## Incomplete scrambling in the chain from NH⁺ to NH₄⁺

### Premises

An ion with $n$ equivalent protons takes up one more from molecular hydrogen,

$$
\mathrm{XH}_n^+ + \mathrm{H_2}\;\to\;(\mathrm{XH}_{n+2}^+)^*\;\to\;\mathrm{XH}_{n+1}^+ + \mathrm H ,
$$

through a complex of $N=n+2$ protons. With X a nitrogen atom and $n=1,2,3$ these are the three steps from NH⁺ to NH₄⁺. With X absent and $n=2$ the reaction is H₂⁺ + H₂ → H₃⁺ + H.

The total proton spin is $I_a$ for the reactant ion, $I_b$ for H₂, $I$ for the complex and $I'$ for the product ion. Ortho and para mean spin 1 and 0 for two protons, and spin 3/2 and 1/2 for three. The species of NH₄⁺ are named by their spin, 2, 1 or 0. We number the proton sites of the complex so that the protons of the ion start on sites $1,\dots,n$ and those of H₂ on sites $N-1$ and $N$. The statistical branching fractions rest on four premises.

1. No interaction acts on the nuclear spins, so $I$ is conserved and the spin of X is a spectator. A permutation $\pi$ of the protons among the sites changes the spin density operator $\rho$ into $U_\pi\rho U_\pi^\dagger$, in which the sign required by antisymmetry cancels. Histories that differ by a permutation add as probabilities.
2. The reactants are uncorrelated and unpolarised, and the protons within each are equivalent. The initial state $\rho_0$ is the product of the normalised projectors onto spin $I_a$ and spin $I_b$.
3. Every complex decays by losing the atom on site $N$. The rates of formation and decay do not depend on the spin state, so no product species is favoured or closed on grounds of energy.
4. Scrambling is complete: at the moment of decay all $N!$ permutations are equally probable.

We keep the first three premises and drop the fourth.

### Where complete scrambling enters

By premise 2 all $(2I_a+1)(2I_b+1)$ combinations of spin projections are equally likely. The complex therefore has spin $I$ with probability

$$
W(I)=\frac{2I+1}{(2I_a+1)(2I_b+1)},\qquad |I_a-I_b|\le I\le I_a+I_b . \tag{1}
$$

By Schur–Weyl duality, the states of $N$ protons with total spin $I$ form the product of the spin-$I$ representation of the rotation group with the irreducible representation of $S_N$ whose Young diagram has rows of lengths $N/2+I$ and $N/2-I$. The dimension of the latter is the number of spin-$I$ multiplets,

$$
f_N(I)=\frac{(2I+1)\,N!}{(N/2+I+1)!\,(N/2-I)!}. \tag{2}
$$

Subduction from $S_N$ to the group $S_{N-1}$ of the remaining sites removes one box from the diagram. Removal from the first row gives $I'=I-\frac12$, and removal from the second gives $I'=I+\frac12$. The $f_N(I)$ multiplets thus divide into $f_{N-1}(I-\frac12)$ of one kind and $f_{N-1}(I+\frac12)$ of the other.

Conservation of $I$ does not say how the probability $W(I)$ is shared among these multiplets. Premise 4 enters here. It replaces $\rho_0$ by

$$
\bar\rho=\frac1{N!}\sum_\pi U_\pi\rho_0U_\pi^\dagger , \tag{3}
$$

which commutes with all rotations and all permutations. By Schur's lemma $\bar\rho$ is a multiple of the identity within each subspace of given $I$. The multiplets are then equally populated, and the branching fraction is a ratio of dimensions, $B(I'|I)=f_{N-1}(I')/f_N(I)$. From Eq. (2),

$$
B(I+\tfrac12|I)=\frac{(I+1)(N-2I)}{N(2I+1)},\qquad
B(I-\tfrac12|I)=\frac{I\,(N+2I+2)}{N(2I+1)} . \tag{4}
$$

The product distribution for complete scrambling is

$$
P_{\rm scr}(I')=\sum_I W(I)\,B(I'|I). \tag{5}
$$

For H₂⁺ + H₂, Eq. (4) gives ortho-H₃⁺ with probability 1, 1/3 and 0 from $I=2$, 1 and 0. Two ortho reactants form these complexes with weights 5/9, 3/9 and 1/9, so the ortho:para ratio of H₃⁺ is 2:1. One ortho and one para reactant form $I=1$ and give 1:2. Two para reactants form $I=0$ and give 0:1. For normal hydrogen, with ortho fraction 3/4 in both reactants, the ortho fraction of the product is $\frac9{16}\cdot\frac23+\frac6{16}\cdot\frac13=\frac12$, a ratio of 1:1.

### A complex of finite lifetime

In place of premise 4, let the protons on sites $i$ and $j$ exchange at random times with rate $w_{ij}=w_{ji}$, and let the complex decay independently with constant rate $\Gamma$. We take the leaving site to exchange with each other site at one rate, $w_{iN}=w$, and leave the remaining rates arbitrary. With $U_{ij}$ the operator that swaps two spins, a surviving complex obeys

$$
\frac{d\rho}{dt}=\sum_{i<j}w_{ij}\left(U_{ij}\,\rho\,U_{ij}-\rho\right). \tag{6}
$$

Let $\Pi_k$ project onto total spin $I'$ of all sites other than $k$, and define $g_k(t)=\mathrm{Tr}[\Pi_k\rho(t)]$. A complex that decays at time $t$ yields spin $I'$ with probability $g_N(t)$. Conjugation by $U_{ij}$ interchanges $\Pi_i$ and $\Pi_j$ and leaves the other projectors unchanged. Equation (6) therefore closes on these $N$ numbers:

$$
\frac{dg_k}{dt}=\sum_{j\ne k}w_{kj}\,(g_j-g_k). \tag{7}
$$

Because the rates are symmetric, the mean $\bar g=N^{-1}\sum_k g_k$ is constant. A uniformly random permutation brings each proton to site $N$ with probability $1/N$, so $\bar g=\mathrm{Tr}[\Pi_N\bar\rho]=P_{\rm scr}$. For $k=N$, Eq. (7) reads $dg_N/dt=-Nw\,(g_N-P_{\rm scr})$, with solution

$$
g_N(t)=P_{\rm scr}+(P_{\rm dir}-P_{\rm scr})\,e^{-Nwt}. \tag{8}
$$

The initial value $P_{\rm dir}=g_N(0)$ describes direct abstraction, in which the ion keeps its protons and gains one from H₂. Tracing the unpolarised H₂ state over site $N$ leaves an unpolarised proton on site $N-1$, for either value of $I_b$. Coupling this proton to the ion gives

$$
P_{\rm dir}(I')=\frac{2I'+1}{2(2I_a+1)},\qquad I'=I_a\pm\tfrac12,\quad I'\ge0 . \tag{9}
$$

Averaging Eq. (8) over the lifetime distribution $\Gamma e^{-\Gamma t}$ gives the corrected branching fractions,

$$
P=P_{\rm scr}+s_N\,(P_{\rm dir}-P_{\rm scr}),\qquad
s_N=\frac{\Gamma}{\Gamma+Nw}=\frac{\varepsilon}{N+\varepsilon}, \tag{10}
$$

where $\varepsilon=\Gamma/w$. Complete scrambling is the limit $\varepsilon\to0$, and the first correction is

$$
P-P_{\rm scr}=\frac{\varepsilon}{N}\,(P_{\rm dir}-P_{\rm scr})+O(\varepsilon^2). \tag{11}
$$

Although each complex forgets its initial arrangement exponentially, the correction is linear in $\varepsilon$. The reason is that a fraction of about $\varepsilon/N$ of the complexes decays within the relaxation time $1/(Nw)$.

The linear form of Eq. (10) holds for any spin-independent distribution of permutations. Let $q_N$ be the probability that the departing proton came from H₂. Since $\rho_0$ is unchanged by permutations within either reactant, $g_k(0)$ equals $P_{\rm dir}$ for the two sites of H₂ and has a common value $P_{\rm ion}$ for the other $N-2$. Hence

$$
P=q_NP_{\rm dir}+(1-q_N)P_{\rm ion},\qquad
P_{\rm scr}=\frac{2P_{\rm dir}+(N-2)P_{\rm ion}}{N}.
$$

Eliminating $P_{\rm ion}$ reproduces the first relation of Eq. (10), with

$$
s_N=\frac{Nq_N-2}{N-2}. \tag{12}
$$

Premise 4 is thus stronger than Eq. (5) requires: the single condition $q_N=2/N$ suffices.

### The three steps of the chain

Equations (5) and (9) give the following fractions, listed in order of decreasing $I'$.

| Step and values of $I'$ | $I_a$ | $P_{\rm scr}$, para-H₂ | $P_{\rm scr}$, ortho-H₂ | $P_{\rm dir}$ |
|---|---|---|---|---|
| NH⁺ → NH₂⁺ (1, 0) | 1/2 | 1/2, 1/2 | 5/6, 1/6 | 3/4, 1/4 |
| NH₂⁺ → NH₃⁺ (3/2, 1/2) | 1 | 1/3, 2/3 | 2/3, 1/3 | 2/3, 1/3 |
| | 0 | 0, 1 | 1/3, 2/3 | 0, 1 |
| NH₃⁺ → NH₄⁺ (2, 1, 0) | 3/2 | 1/4, 3/4, 0 | 7/12, 7/20, 1/15 | 5/8, 3/8, 0 |
| | 1/2 | 0, 3/5, 2/5 | 1/6, 7/10, 2/15 | 0, 3/4, 1/4 |

The two rows for NH₂⁺ have $N=4$ and apply also to H₂⁺ + H₂. The ortho–ortho and para–para ratios, 2:1 and 0:1, receive no correction. The two mixed cases separate: the ortho fraction of the product is $(1+s_4)/3$ for an ortho ion with para-H₂, and $(1-s_4)/3$ for a para ion with ortho-H₂. These changes cancel when both reactants have the same ortho fraction, so the 1:1 ratio for normal hydrogen is unaffected.

For the chain, suppose that every ion passes through all three steps and keeps its spin between them, and that each H₂ is drawn from a reservoir of ortho fraction $x$. Let $a$ and $b$ be the ortho fractions with which NH₂⁺ and NH₃⁺ are formed, and $p_2,p_1,p_0$ the spin fractions of NH₄⁺. Weighting the table entries according to Eq. (10) gives

$$
\begin{aligned}
a&=(1-s_3)\left(\frac12+\frac x3\right)+\frac34s_3,\\
b&=(1-s_4)\,\frac{a+x}{3}+\frac23s_4\,a,\\
p_2&=(1-s_5)\left[\frac b4+\frac{x(1+b)}6\right]+\frac58s_5\,b,\\
p_0&=(1-s_5)\left[\frac{2(1-b)}5-\frac{x(4-5b)}{15}\right]+\frac14s_5(1-b),
\end{aligned}\tag{13}
$$

and $p_1=1-p_2-p_0$. For $x=3/4$ these equations yield $a=3/4$, $b=1/2$ and $(p_2,p_1,p_0)=(5/16,9/16,1/8)$ for any values of the $s_N$. In that case the spin state of the ensemble is proportional to the identity at every step, and permutations leave it unchanged.

For pure para-H₂, $x=0$, they reduce to

$$
b=\frac{(2+s_3)(1+s_4)}{12},\qquad
p_2=\frac{b\,(2+3s_5)}{8},\qquad
p_0=\frac{(1-b)(8-3s_5)}{20}. \tag{14}
$$

With Eq. (12) the spin-2 fraction becomes

$$
p_2=\frac5{16}\,q_3\,q_4\,q_5 . \tag{15}
$$

This product follows also from the spin couplings. With para-H₂ each step raises the spin by at most 1/2, so an ion that is to reach spin 2 must have maximal spin throughout. If such an ion loses one of its own protons and keeps the singlet pair, its spin falls by 1/2. The departing proton must therefore come from H₂ in all three steps, after which Eq. (9) supplies the factor $\frac34\cdot\frac23\cdot\frac58=\frac5{16}$. Complete scrambling sets $q_3q_4q_5=\frac23\cdot\frac12\cdot\frac25=\frac2{15}$, whereas direct abstraction sets it to 1.

We now give the three complexes a common $\varepsilon$. Expanding Eq. (13) to first order in $\varepsilon$ and $x$ yields

$$
\begin{aligned}
b&\simeq\frac16\left(1+\frac5{12}\varepsilon+\frac83x\right),&
p_2&\simeq\frac1{24}\left(1+\frac{43}{60}\varepsilon+\frac{22}3x\right),\\
p_1&\simeq\frac58\left(1+\frac{11}{300}\varepsilon+\frac2{15}x\right),&
p_0&\simeq\frac13\left(1-\frac{19}{120}\varepsilon-\frac76x\right).
\end{aligned}\tag{16}
$$

The spin-2 fraction has the largest relative correction. Its coefficient of $\varepsilon$ is the sum $\frac16+\frac14+\frac3{10}$ of one contribution from each step. At $x=0$ the next term in its bracket is $-\frac{41}{3600}\varepsilon^2$.

### Size of the correction in a model cloud

We model the cold cloud as a reservoir of nearly pure para-H₂, with an assumed ortho fraction $x$ = 0.001. For the complexes we assume an exchange rate $w$ = 10¹¹ s⁻¹ and a decay rate $\Gamma$ = 10¹⁰ s⁻¹, so that $\varepsilon$ = 0.10. The numbers below belong to this model.

The table isolates the lifetime effect by setting $x=0$ and evaluating Eq. (14). It includes two further assumed values, $\varepsilon$ = 1 and 10, and the two limits.

| $\varepsilon$ | $b$ | $p_2$ | $p_1$ | $p_0$ | $p_2$ from Eq. (16) |
|---|---|---|---|---|---|
| 0 | 0.167 | 0.0417 | 0.625 | 0.333 | 0.0417 |
| 0.10 | 0.173 | 0.0446 | 0.627 | 0.328 | 0.0447 |
| 1 | 0.225 | 0.0703 | 0.639 | 0.291 | 0.0715 |
| 10 | 0.396 | 0.198 | 0.621 | 0.181 | 0.340 |
| $\infty$ | 0.500 | 0.312 | 0.562 | 0.125 | not applicable |

At $\varepsilon$ = 0.10 the first correction raises $p_2$ by 7.17 % of its value for complete scrambling, against 7.15 % from Eq. (14). To first order the ortho fraction of NH₃⁺ rises by 4.2 % and $p_1$ by 0.37 %, while $p_0$ falls by 1.6 %.

At $\varepsilon$ = 1 the spin-2 fraction is 1.69 times its value for complete scrambling, and the first-order formula overestimates it by 1.7 %. At $\varepsilon$ = 10 the first-order value exceeds the upper bound 5/16 set by Eq. (15), and the unexpanded form is needed.

Since $p_2$ increases monotonically with $\varepsilon$, it stays within 10 % of 1/24 for $\varepsilon$ below 0.14. The mean number of exchanges at the leaving site during the life of a complex is $(N-1)/\varepsilon$. In the last step this tolerance therefore requires an average of about 29 such exchanges or more.

The plot below shows $p_2$ against the common $\varepsilon$ of the three complexes for pure para-H₂, $x=0$, with a vertical line at $\varepsilon$ = 0.14, where $p_2$ exceeds 1/24 by 10 %. The full result, Eq. (14), rises from 1/24 for complete scrambling towards 5/16 for direct abstraction. The first-order form, Eq. (16), follows it closely up to about $\varepsilon$ = 1, but does not saturate and crosses the upper bound.

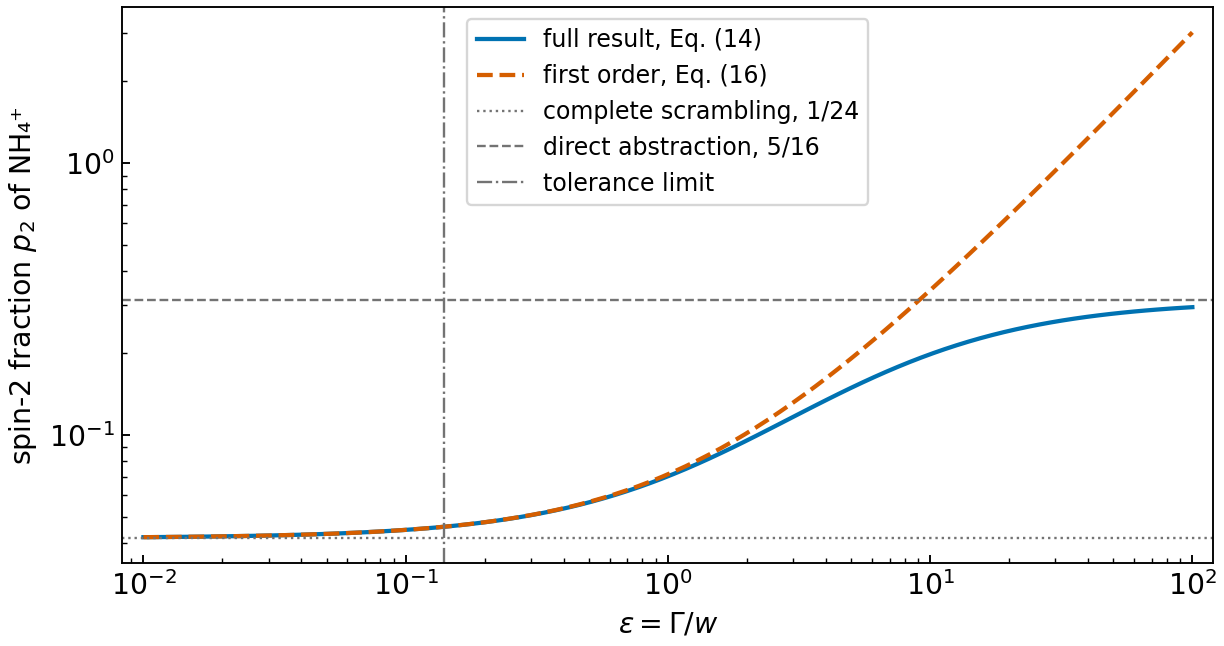

The ortho-H₂ of the model cloud raises $p_2$ by 0.73 % to first order. By Eq. (16) the finite lifetime is the larger of the two effects whenever $\varepsilon>440x/43$, which here means $\varepsilon$ above 0.010. Both effects have the same sign, so an ortho fraction inferred from $p_2$ under the premise of complete scrambling comes out too high. To first order the inferred value is

$$
x_{\rm app}\simeq x+\frac{43}{440}\,\varepsilon . \tag{17}
$$

For the model cloud Eq. (17) gives 0.0108, and inversion of Eq. (13) with all $s_N=0$ gives 0.0107, which is 10.7 times the ortho fraction of the reservoir.